# Density profile of the McGuire cluster and its soliton limit

The McGuire cluster is the ground state of $N$ identical bosons on a line that attract each other through a contact potential. With the centre of mass fixed, its density is a sum of $N-1$ exponentials, and at large $N$ this sum tends to the $\operatorname{sech}^2$ profile of a bright soliton. The derivation rests on one property of the ground state: the gaps between neighbouring particles are independent random variables.

## 1. Premises and conventions

1. There are $N\ge 2$ identical, spinless, non-relativistic bosons of mass $m$ on an infinite line, with no external potential.
2. Each pair interacts through the potential $-g\,\delta(x_i-x_j)$. In this sign convention $g>0$ means attraction.
3. The internal motion is in its ground state.

The Hamiltonian is

$$H=-\frac{\hbar^2}{2m}\sum_{i=1}^{N}\frac{\partial^2}{\partial x_i^2}-g\sum_{i<j}\delta(x_i-x_j). \tag{1}$$

We define an inverse length $\kappa$ and a length $s$ by

$$\kappa=\frac{mg}{\hbar^2},\qquad s=\frac{1}{N\kappa}=\frac{\hbar^2}{mgN}. \tag{2}$$

The interaction depends on coordinate differences, so the centre of mass $X=\frac1N\sum_i x_i$ separates and moves freely. An eigenfunction can be written as $e^{iKX}\psi$, where the internal wave function $\psi$ is unchanged when all particles are shifted together. Such a state has a uniform density in the laboratory frame. To obtain the shape of the cluster we measure positions from $X$ and define

$$\rho(x)=\int d^Nx\;\delta(X)\,|\psi|^2\sum_{i=1}^{N}\delta(x_i-X-x),\qquad \int d^Nx\;\delta(X)\,|\psi|^2=1. \tag{3}$$

Here $d^Nx=dx_1\cdots dx_N$, and the density integrates to $N$. We also use the scaled position $u=x/s$, the scaled density $p_N(u)=(s/N)\,\rho(su)$, which integrates to 1, and its Fourier transform, the form factor

$$f_N(q)=\int_{-\infty}^{\infty}p_N(u)\,e^{iqu}\,du .$$

Empty sums equal 0 and empty products equal 1.

## 2. The bound state

### Contact condition

Where no two coordinates coincide, the Schrödinger equation is that of free particles. Near a coincidence of particles $i$ and $j$, use $r=x_i-x_j$ and the midpoint of the pair as coordinates. The kinetic energy of the relative motion is $-(\hbar^2/m)\,\partial_r^2$. Integrating the Schrödinger equation across $r=0$, with the midpoint and the other coordinates fixed, gives

$$\partial_r\psi\big|_{r=0^+}-\partial_r\psi\big|_{r=0^-}=-\kappa\,\psi\big|_{r=0}. \tag{4}$$

The function $e^{-\kappa|r|/2}$ has this jump in slope. We therefore take one such factor for each pair:

$$\psi=C\exp\Big(-\frac{\kappa}{2}\sum_{i<j}|x_i-x_j|\Big),\qquad C>0. \tag{5}$$

This function is symmetric under exchange and invariant under translation. It satisfies (4) for each pair, because the other factors are smooth where that pair alone coincides. Its first derivatives are bounded, so the places where several pairs coincide add no further singular term.

### Energy

In the ordered sector $x_1<x_2<\dots<x_N$, particle $n$ lies to the right of $n-1$ particles and to the left of $N-n$ particles. Hence

$$\sum_{i<j}|x_i-x_j|=\sum_{n=1}^{N}(2n-N-1)\,x_n .$$

In this sector $\psi$ is the exponential of a linear function, and the kinetic operator multiplies it by a constant. With $\sum_{n=1}^N(2n-N-1)^2=N(N^2-1)/3$, that constant is

$$E_N=-\frac{\hbar^2}{2m}\,\frac{\kappa^2}{4}\,\frac{N(N^2-1)}{3}=-\frac{mg^2}{24\hbar^2}\,N(N^2-1). \tag{6}$$

Exchange symmetry gives the same value in the other sectors, so $H\psi=E_N\psi$.

### It is the ground state

The function $\psi$ is positive, and the next section shows that it is normalisable. Any normalised internal state of finite energy can thus be written as $\Phi=\chi\psi$. An integration by parts, together with $H\psi=E_N\psi$, gives

$$\langle\Phi|H-E_N|\Phi\rangle=\frac{\hbar^2}{2m}\int d^Nx\;\delta(X)\,\psi^2\sum_i\Big|\frac{\partial\chi}{\partial x_i}\Big|^2\ge 0 .$$

The right side vanishes if and only if $\chi$ is constant. Therefore (5) is the non-degenerate ground state of the internal motion.

## 3. The gaps are independent

The integrands in (3) are symmetric under exchange, so we may integrate over the ordered sector and multiply by $N!$. In that sector introduce the gaps

$$r_j=x_{j+1}-x_j>0,\qquad j=1,\dots,N-1 .$$

In terms of the first coordinate and the gaps,

$$x_n=x_1+\sum_{j=1}^{n-1}r_j,\qquad X=x_1+\sum_{j=1}^{N-1}\frac{N-j}{N}\,r_j . \tag{7}$$

The change from $(x_1,\dots,x_N)$ to $(x_1,r_1,\dots,r_{N-1})$ is triangular with unit diagonal. Replacing $x_1$ by $X$ is a shift at fixed gaps. The Jacobian is therefore 1, and after the integration over $X$ the measure $d^Nx\,\delta(X)$ becomes $dr_1\cdots dr_{N-1}$.

Gap $j$ has $j$ particles on its left and $N-j$ on its right, so it enters $j(N-j)$ pair distances. It follows that

$$|\psi|^2=C^2\prod_{j=1}^{N-1}e^{-\kappa\,j(N-j)\,r_j}.$$

Each factor integrates to $1/[\kappa j(N-j)]$, and $\prod_{j=1}^{N-1} j(N-j)=[(N-1)!]^2$. The normalisation in (3) then requires

$$\frac{N!\,C^2}{\kappa^{N-1}[(N-1)!]^2}=1,\qquad\text{that is,}\qquad C^2=\frac{(N-1)!}{N}\,\kappa^{N-1}. \tag{8}$$

Because the probability density factorises, the scaled gaps $t_j=\kappa\,j(N-j)\,r_j$ are independent. Each has the distribution $e^{-t}$ on $t>0$.

Let $y_n=x_n-X$ be the position of the $n$th particle from the left, measured from the centre of mass. By (7), a gap with $j<n$ enters $y_n$ with the coefficient $j/N$, and a gap with $j\ge n$ enters with the coefficient $-(N-j)/N$. Substituting the scaled gaps and using $s=1/(N\kappa)$ gives

$$\frac{y_n}{s}=\sum_{j=1}^{n-1}\frac{t_j}{N-j}-\sum_{j=n}^{N-1}\frac{t_j}{j}. \tag{9}$$

## 4. The form factor

By (3), the form factor is the mean over the $N$ ordered particles of the averages $T_n=\langle e^{iqy_n/s}\rangle$:

$$f_N(q)=\frac1N\sum_{n=1}^{N}T_n .$$

Put $z=iq$ with $q$ real. For a single scaled gap and a real number $\lambda$,

$$\langle e^{z\lambda t}\rangle=\int_0^\infty e^{-t+z\lambda t}\,dt=\frac{1}{1-z\lambda}.$$

The gaps are independent, so the average of the exponential of (9) is a product of such factors. After renaming $N-j$ as $j$ in the first group,

$$T_n=\prod_{j=N-n+1}^{N-1}\frac{j}{j-z}\;\prod_{j=n}^{N-1}\frac{j}{j+z}. \tag{10}$$

To add these terms, extend both products to the full range $1\le j\le N-1$ and divide out the extra factors. With

$$P(z)=\prod_{j=1}^{N-1}\frac{j^2}{j^2-z^2},\qquad a_l(z)=\prod_{j=1}^{l}\frac{j+z}{j},$$

equation (10) reads

$$T_n=P(z)\,a_{n-1}(z)\,a_{N-n}(-z).$$

The $a_l$ are the coefficients of the binomial series,

$$\sum_{l=0}^{\infty}a_l(z)\,w^l=(1-w)^{-1-z},\qquad |w|<1 .$$

The two indices $n-1$ and $N-n$ add up to $N-1$. The sum $\sum_{n=1}^N a_{n-1}(z)\,a_{N-n}(-z)$ is therefore the coefficient of $w^{N-1}$ in

$$(1-w)^{-1-z}\,(1-w)^{-1+z}=(1-w)^{-2}=\sum_{l=0}^{\infty}(l+1)\,w^l .$$

That coefficient is $N$, whatever the value of $z$. Thus $\sum_nT_n=NP(z)$, and with $z^2=-q^2$ we obtain

$$f_N(q)=\prod_{j=1}^{N-1}\frac{j^2}{j^2+q^2}. \tag{11}$$

At $q=0$ this gives $f_N=1$, in agreement with the normalisation of $p_N$.

## 5. The density

As a function of $q^2$, the form factor has simple poles at $q^2=-j^2$ and vanishes at infinity. Its partial-fraction expansion is

$$f_N(q)=\sum_{j=1}^{N-1}\frac{A_j}{j^2+q^2},\qquad A_j=\frac{[(N-1)!]^2}{\prod_{l\ne j}(l^2-j^2)},$$

where $l$ runs from 1 to $N-1$. The denominator splits into two products:

$$\prod_{l\ne j}(l-j)=(-1)^{j-1}(j-1)!\,(N-1-j)!,\qquad \prod_{l\ne j}(l+j)=\frac{(N-1+j)!}{2j\cdot j!}.$$

The sign in the first comes from the $j-1$ factors with $l<j$. The divisor $2j$ in the second removes the factor with $l=j$. Multiplying the two gives

$$A_j=2(-1)^{j-1}j^2c_j,\qquad c_j=\frac{[(N-1)!]^2}{(N-1-j)!\,(N-1+j)!}. \tag{12}$$

The Fourier transform of $e^{-j|u|}$ is $2j/(j^2+q^2)$. Inverting the finite sum term by term yields

$$p_N(u)=\sum_{j=1}^{N-1}(-1)^{j-1}\,j\,c_j\,e^{-j|u|}. \tag{13}$$

Now restore the units through $\rho(x)=(N/s)\,p_N(x/s)$, set $j=k+1$, and use $N[(N-1)!]^2=(N!)^2/N$. The density with the centre of mass fixed is

$$\boxed{\;\rho(x)=\frac{(N!)^2}{N s}\sum_{k=0}^{N-2}\frac{(-1)^k\,(k+1)\,e^{-(k+1)|x|/s}}{(N-2-k)!\,(N+k)!},\qquad s=\frac{\hbar^2}{mgN}.\;} \tag{14}$$

No approximation was made between (1) and (14), so this profile is exact under premises 1 to 3 for each $N\ge2$ and $g>0$.

## 6. Centre, tail and width

**Central density.** Equation (12) gives $c_1=(N-1)/N$ and the recursion $c_{j+1}=c_j\,(N-1-j)/(N+j)$, which we continue to $c_N=0$. Define

$$b_j=\frac{(N-1+j)(2j-1)}{2(2N-3)}\,c_j .$$

The recursion gives $b_j+b_{j+1}=j\,c_j$. At $u=0$ the alternating sum (13) therefore telescopes, and since $b_N=0$ it equals $b_1=(N-1)/[2(2N-3)]$. Hence

$$\rho(0)=\frac{N(N-1)}{2(2N-3)\,s}=\frac{N}{4s}\Big(1+\frac{1}{2N-3}\Big). \tag{15}$$

**Tail.** For $|x|\to\infty$ at fixed $N$, the term $j=1$ decays most slowly, and

$$\rho(x)\sim\frac{N-1}{s}\,e^{-|x|/s}. \tag{16}$$

**Width.** By its definition the form factor begins as $1-q^2\langle u^2\rangle/2$. Expanding (11) to order $q^2$ and comparing gives the mean square distance of a particle from the centre of mass:

$$\langle x^2\rangle=2s^2\sum_{j=1}^{N-1}\frac1{j^2}. \tag{17}$$

**Smoothness.** At large $|q|$ the form factor falls as $|q|^{-2(N-1)}$. Thus $q^{2N-4}f_N$ is integrable, and $\rho$ has at least $2N-4$ continuous derivatives. For $N\ge3$ the cusps of the separate terms of (14) cancel at $x=0$.

## 7. The soliton limit

### Limiting profile

Let $N\to\infty$ at fixed $u$. Holding $gN$ constant also keeps the length $s$ fixed. Euler's product $\sinh(\pi q)/(\pi q)=\prod_{j\ge1}(1+q^2/j^2)$ shows that (11) tends to

$$f_\infty(q)=\frac{\pi q}{\sinh\pi q}.$$

This is the Fourier transform of

$$p_\infty(u)=\tfrac14\operatorname{sech}^2(u/2).$$

To verify this, substitute $w=1/(1+e^{-u})$, for which $dw=p_\infty\,du$ and $e^u=w/(1-w)$. The beta integral and the reflection formula of the gamma function give

$$\int_{-\infty}^\infty p_\infty\,e^{iqu}\,du=\int_0^1w^{iq}(1-w)^{-iq}\,dw=\Gamma(1+iq)\,\Gamma(1-iq)=\frac{\pi q}{\sinh\pi q}.$$

### The correction of order $1/N$

The finite and the infinite product differ by the factors with $j\ge N$:

$$f_N=f_\infty\,Q,\qquad Q=\prod_{j=N}^{\infty}\Big(1+\frac{q^2}{j^2}\Big).$$

Multiplied out, $Q=1+e_1+e_2+\dots$, where $e_l$ is the sum of all products of $l$ different terms $q^2/j^2$. In particular $e_1=q^2\sigma_N$ with $\sigma_N=\sum_{j\ge N}j^{-2}$. Comparison of this sum with an integral gives $1/N<\sigma_N<1/(N-1)$, so $\sigma_N=1/N+O(N^{-2})$.

All terms are non-negative, and each product in $e_l$ with $l\ge2$ also occurs in $e_2\,e_{l-2}$. Therefore $e_l\le e_2\,e_{l-2}$, and summing over $l$ gives $Q-1-e_1\le e_2Q$. In the same way $e_2\le e_1^2/2$. Multiplying by $f_\infty$, we find

$$0\le f_N-f_\infty\,(1+\sigma_Nq^2)\le\tfrac12\,\sigma_N^2\,q^4f_N .$$

For $N\ge4$, equation (11) gives $f_N\le f_4$, and $q^4f_4$ is integrable. The inverse transform of $q^2f_\infty$ is $-p_\infty''$. Transforming back thus gives a bound that does not depend on $u$:

$$\big|p_N-p_\infty+\sigma_N\,p_\infty''\big|\le\frac{\sigma_N^2}{4\pi}\int_{-\infty}^{\infty}q^4f_4(q)\,dq=O(N^{-2}).$$

Direct differentiation gives $p_\infty''=p_\infty\,[1-\tfrac32\operatorname{sech}^2(u/2)]$. At fixed $x/s$ the density is therefore

$$\boxed{\;\rho(x)=\frac{N}{4s}\operatorname{sech}^2\frac{x}{2s}\;\Big[1+\frac1N\Big(\frac32\operatorname{sech}^2\frac{x}{2s}-1\Big)+O(N^{-2})\Big].\;} \tag{18}$$

The relative correction is $+1/(2N)$ at the centre, in agreement with (15). Far from the centre it approaches $-1/N$, in agreement with (16). The mean square width (17) tends from below to the value $\pi^2s^2/3$ of the limiting profile.

The scaled density $p_N(u)$ of (13), which is even in $u$, is plotted for $u\ge0$ and $N=2$, 3, 4 and 8, together with the limit $p_\infty=\tfrac14\operatorname{sech}^2(u/2)$. The curve for $N=2$ leaves the centre with a non-zero slope, which is the cusp of the dimer, while the others start horizontally. As $N$ grows, the central value falls from $1/2$ towards $1/4$, and the tail approaches the limiting profile from below.

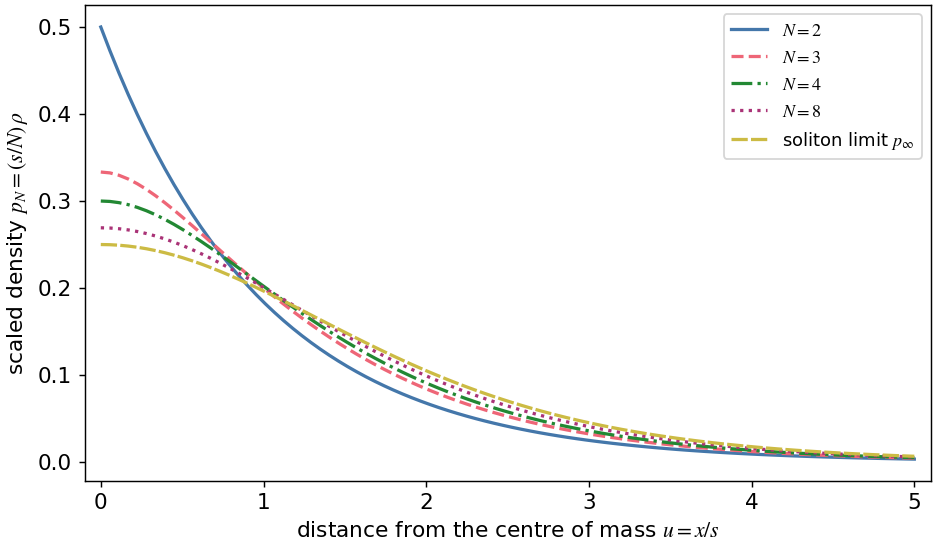

### Identification with the bright soliton

The stationary Gross–Pitaevskii equation for a real amplitude $\phi$, with attractive coupling $g$ and norm $N$, is

$$-\frac{\hbar^2}{2m}\phi''-g\,\phi^3=\mu\,\phi,\qquad\int\phi^2\,dx=N. \tag{19}$$

Take the square root of the leading term of (18), $\phi=\sqrt{N/4s}\,\operatorname{sech}(x/2s)$. It has the required norm and obeys $\phi''=\phi\,[1-2\operatorname{sech}^2(x/2s)]/(4s^2)$. The left side of (19) becomes

$$-\frac{\hbar^2}{8ms^2}\,\phi+\Big(\frac{\hbar^2}{4ms^2}-\frac{gN}{4s}\Big)\operatorname{sech}^2\frac{x}{2s}\;\phi .$$

The bracket vanishes by (2). So $\phi$ is a localised solution of (19), the bright soliton, with $\mu=-mg^2N^2/(8\hbar^2)$. By (6), the energy change on adding the last particle to the cluster is

$$E_N-E_{N-1}=-\frac{mg^2}{8\hbar^2}\,N(N-1)=\mu\Big(1-\frac1N\Big).$$

The soliton thus reproduces both the density and this energy up to relative corrections of order $1/N$.

## 8. Numerical illustration: a dimer of K-39 atoms

Model two K-39 atoms as identical bosons of mass $m$ = 38.964 amu that obey premises 1 to 3. The coupling is an assumed parameter, $g/\hbar$ = 2 mm/s, and the numbers below belong to this model.

For $N=2$ the sum (14) has the single term $k=0$, and (6) and (17) give the energy and the width:

$$\rho(x)=\frac1s\,e^{-|x|/s},\qquad s=\frac{\hbar^2}{2mg},\qquad E_2=-\frac{mg^2}{4\hbar^2},\qquad\sqrt{\langle x^2\rangle}=\sqrt2\,s .$$

The same density follows directly from (5) and (8). The separation $r$ has the distribution $(\kappa/2)\,e^{-\kappa|r|}$, and the atoms sit at $x=\pm r/2$. Each atom contributes $\kappa e^{-2\kappa|x|}$, and $2\kappa=1/s$.

With the inputs above, $\kappa$ = 1.23 µm⁻¹ and $s$ = 407 nm. The binding energy is $|E_2|/h$ = 97.6 Hz. The root-mean-square distance of an atom from the centre of mass is 576 nm, whereas the soliton profile with the same $N$ and $s$ has 739 nm.

The table compares the dimer density with that profile, $\rho_{\rm sol}=\operatorname{sech}^2(x/2s)/(2s)$.

| $x/s$ | $x$ (nm) | $\rho$ (µm⁻¹) | $\rho_{\rm sol}$ (µm⁻¹) | $\rho/\rho_{\rm sol}$ |
|---|---|---|---|---|
| 0 | 0 | 2.45 | 1.23 | 2 |
| 1 | 407 | 0.903 | 0.965 | 0.936 |
| 2 | 815 | 0.332 | 0.515 | 0.644 |
| 4 | 1630 | 0.0449 | 0.0867 | 0.518 |

The ratio in the last column is $\tfrac12(1+e^{-|x|/s})^2$. It falls monotonically from 2 at the centre to $1/2$ in the tail, which are the values that (15) and (16) give for $N=2$. The dimer is therefore more concentrated around its centre of mass than the soliton profile with the same $N$ and $g$.